How much chlorine stays on Si(100) when H is replaced by D?

A mixed layer of hydrogen and chlorine on Si(100) loses atoms in pairs, as HCl or as H₂. Both channels need hydrogen, so chlorine that is still present when the hydrogen runs out is stranded. Deuterium changes the competition between the two channels, and with it the stranded amount.

QUESTION

A model Si(100) surface carries c₀ = 0.2 ML of Cl and h₀ = 0.2 ML of H and is annealed at 800 K until the hydrogen is gone. Predict the sign and size of the change in the final chlorine coverage when
1. H is replaced by D, which slows the D₂ channel more than the DCl channel;
2. D slows both channels by the same factor;
3. D slows the DCl channel alone;
4. the D layer is annealed at 900 K instead;
5. the D layer starts with more D;
6. the D layer starts with more Cl.

PREMISES AND CONVENTIONS

One monolayer (ML) is one adsorbate per surface Si atom. The letter h stands for the coverage of H or D, and c for that of Cl. The layer is randomly mixed, the temperature is constant during an anneal, and nothing readsorbs. Two kinds of event occur:

HCl or DCl: event rate k₁hc, removing one hydrogen and one chlorine
H₂ or D₂: event rate k₂h², removing two hydrogens

Both rate constants are positive. The competition is measured by

a = 2k₂/k₁.

The 2 is there because k₂h² counts events, and each event removes two atoms.

For the H layer the model uses an assumed a_H = 1.2. For D, the barrier of an event is assumed to rise by Δ = 40 meV for each D atom that takes part, with unchanged prefactors. With s = exp(Δ/k_BT), k₁ is then divided by s and k₂ by s², so

a_D = a_H/s.

At 800 K this gives s = 1.79 and a_D = 0.672. All coverages computed below are results of this model.

THE RESULT WE NEED

The two balances are

dc/dt = −k₁hc
dh/dt = −k₁hc − 2k₂h².

Dividing the second by the first removes time:

dh/dc = 1 + a h/c.

Put u = h/c. Then dh/dc = u + c du/dc, and the equation separates:

dc/c = du/[1 − (1−a)u].

Write r = h₀/c₀. Integrating from the start (u = r) to the exhaustion of hydrogen (u = 0) gives

ln(c_final/c₀) = −∫₀^r du/[1 − (1−a)u]. (A)

Provided that 1 − (1−a)r > 0, the integral is finite and

c_final = c₀ [1 − (1−a)h₀/c₀]^(1/(1−a)). (B)

At a = 1 the integrand in (A) is 1, so c_final = c₀ exp(−h₀/c₀).

Along this path c stays at or above c_final, so h decays at least as fast as exp(−k₁c_final t). The hydrogen is therefore exhausted in the limit of long time, and c tends to c_final.

If a < 1 and h₀(1−a) ≥ c₀, the ratio h/c never drops below 1/(1−a). Hydrogen still decays to zero through the H₂ channel, and c ≤ (1−a)h forces chlorine to zero with it. The final chlorine coverage is then zero.

Two readings of (A) answer most of the question:

• The sign. Raising a makes the denominator larger and the integral smaller. Wherever c_final is above zero, it rises with a.
• The size. At a = 1 the slope of ln c_final with respect to a is ∫₀^r u du = r²/2. For a change δa near a = 1, a first estimate is δ(ln c_final) ≈ (r²/2)δa.

CHANGE 1: H IS REPLACED BY D

Reasoning. An H₂ event involves two hydrogens and an HCl event one, so D weakens the D₂ channel more. A larger share of the deuterium leaves with chlorine, and less chlorine is stranded. Here r = 1, and a changes by −0.528. The first estimate is that the remainder is multiplied by 0.768.

Calculation. Equation (B) gives
H layer: c_final = 0.0804 ML
D layer: c_final = 0.0595 ML

The remainder is multiplied by 0.740, a fall of 26.0 %.

There is a simple way to picture these numbers. The layer starts with equal amounts of hydrogen and chlorine, and each HCl event removes one of each. The stranded chlorine therefore equals the hydrogen that left as H₂ or D₂.

CHANGE 2: BOTH CHANNELS SLOW BY THE SAME FACTOR

Reasoning. Dividing k₁ and k₂ by the same number leaves a unchanged. The layer passes through the same pairs (h, c), but later.

Calculation. With both constants divided by s = 1.79, the coverages once reached at time t are reached at time st. The final value stays at the H-layer result, 0.0804 ML. A slower anneal by itself does not strand more chlorine.

CHANGE 3: THE DCl CHANNEL ALONE SLOWS

Reasoning. Now D₂ formation keeps its rate constant while its competitor weakens. The ratio a rises, more deuterium leaves without chlorine, and the remainder grows. The sign is opposite to that of change 1, although D has again slowed a reaction.

Calculation. Dividing k₁ alone by s gives a = a_H s = 2.14. Equation (B) then gives c_final = 0.103 ML, which is 27.7 % more than for the H layer. The direction of an isotope effect on the remainder is set by the ratio of the two rate constants.

CHANGE 4: THE D LAYER IS ANNEALED HOTTER

Reasoning. For this change a_H is assumed not to depend on temperature. The factor s = exp(Δ/k_BT) shrinks as T rises, so a_D moves up towards a_H. The remainder of the D layer must rise, but it stays below that of the H layer.

Calculation. Going from 800 K to 900 K raises a_D from 0.672 to 0.716. The remainder goes from 0.0595 ML to 0.0617 ML, a rise of 3.68 %.

CHANGE 5: THE D LAYER STARTS WITH MORE D

Reasoning. More deuterium offers chlorine more partners, so the remainder falls. Differentiating (B) at fixed c₀ gives the size:

∂c_final/∂h₀ = −(c_final/c₀)^a.

The magnitude is below 1, so a small addition of D lowers the remainder by less than the amount added. As h₀ grows, c_final falls and the slope flattens.

Calculation, small step. At the starting point the slope is −0.443. For an extra 0.02 ML of D it predicts a fall of 0.00886 ML. Equation (B), evaluated at the new h₀, gives a fall of 0.00842 ML. This is the smaller of the two, as the flattening slope requires.

Calculation, large step. Since a_D < 1, the D layer has a threshold above which no chlorine is stranded:

h₀* = c₀/(1−a_D) = 0.609 ML.

Starting with 0.7 ML of D exceeds it, and the final chlorine coverage is zero. The H layer has a_H > 1 and no such threshold. With 0.7 ML of H it keeps 0.0141 ML of Cl. Replacing H by D at this coverage therefore changes the outcome from incomplete to complete chlorine removal.

The final chlorine coverage c_final is plotted against the initial coverage h₀ of H or D, with c₀ = 0.2 ML, a_H = 1.2, Δ = 40 meV and a temperature of 800 K held fixed. Both curves fall and flatten as h₀ grows, but the D curve lies lower and reaches zero at h₀*, while the H curve stays above zero.

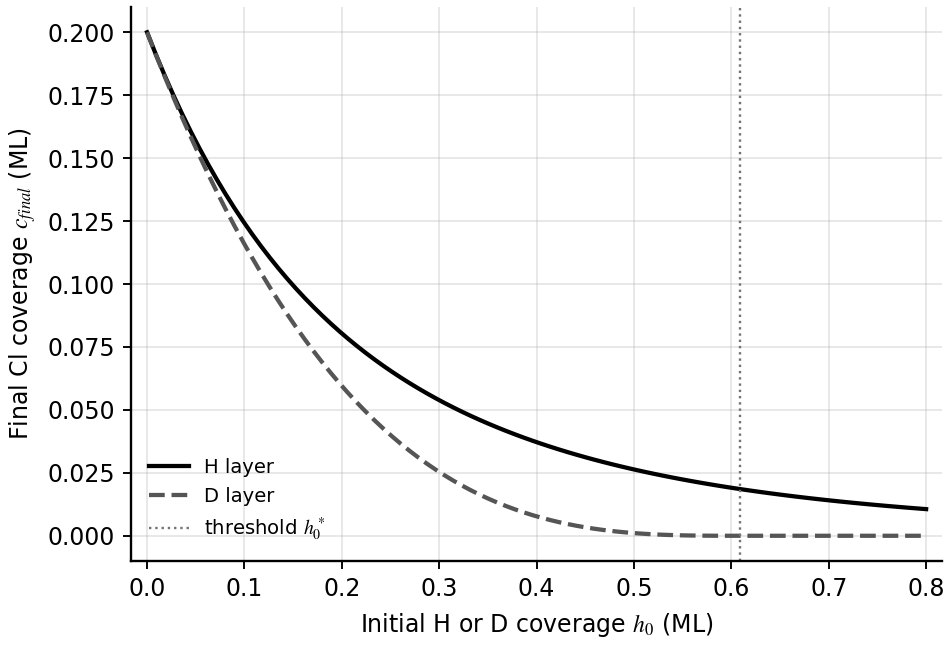

CHANGE 6: THE D LAYER STARTS WITH MORE Cl

Reasoning. The remainder rises, but by less than the chlorine added. Extra chlorine speeds up DCl events, which take deuterium that would otherwise have left as D₂. Differentiating (B) at fixed h₀ gives

∂c_final/∂c₀ = (c_final/c₀)^a (1 + a h₀/c₀).

To see that this is below 1, compare two integrals. From (A), −a ln(c_final/c₀) is the integral of a/(1 + au − u) from 0 to r. The logarithm ln(1 + ar) is the integral of a/(1 + au) over the same range. The first integrand is larger for u > 0, so the product is less than 1.

Calculation. The slope is 0.741. For an extra 0.02 ML of Cl it predicts a rise of 0.0148 ML, and (B) gives 0.0152 ML.

WHAT THE REMAINDER COSTS IN SILICON

Neither channel of the model can remove stranded chlorine. Suppose that desorption of SiCl₂ is now added as its single exit. Each SiCl₂ takes one Si atom for two Cl atoms, so clearing the surface costs c_final/2 in silicon. This is 0.0402 ML after the H anneal and 0.0298 ML after the D anneal at 800 K.

ANSWERS IN BRIEF

1. H replaced by D: remainder falls from 0.0804 to 0.0595 ML.
2. Both channels slowed equally: remainder stays at 0.0804 ML.
3. DCl channel alone slowed: remainder rises from 0.0804 to 0.103 ML.
4. D layer at 900 K: remainder rises from 0.0595 to 0.0617 ML.
5. D layer with 0.02 ML more D: remainder falls from 0.0595 to 0.0511 ML; it is zero from h₀ = 0.609 ML upwards.
6. D layer with 0.02 ML more Cl: remainder rises from 0.0595 to 0.0747 ML.

To predict a new case, first ask what happens to a, h₀ and c₀. A higher a or c₀ raises a nonzero remainder, and a higher h₀ lowers it. If a < 1, check the threshold h₀(1−a) ≥ c₀ before using (B).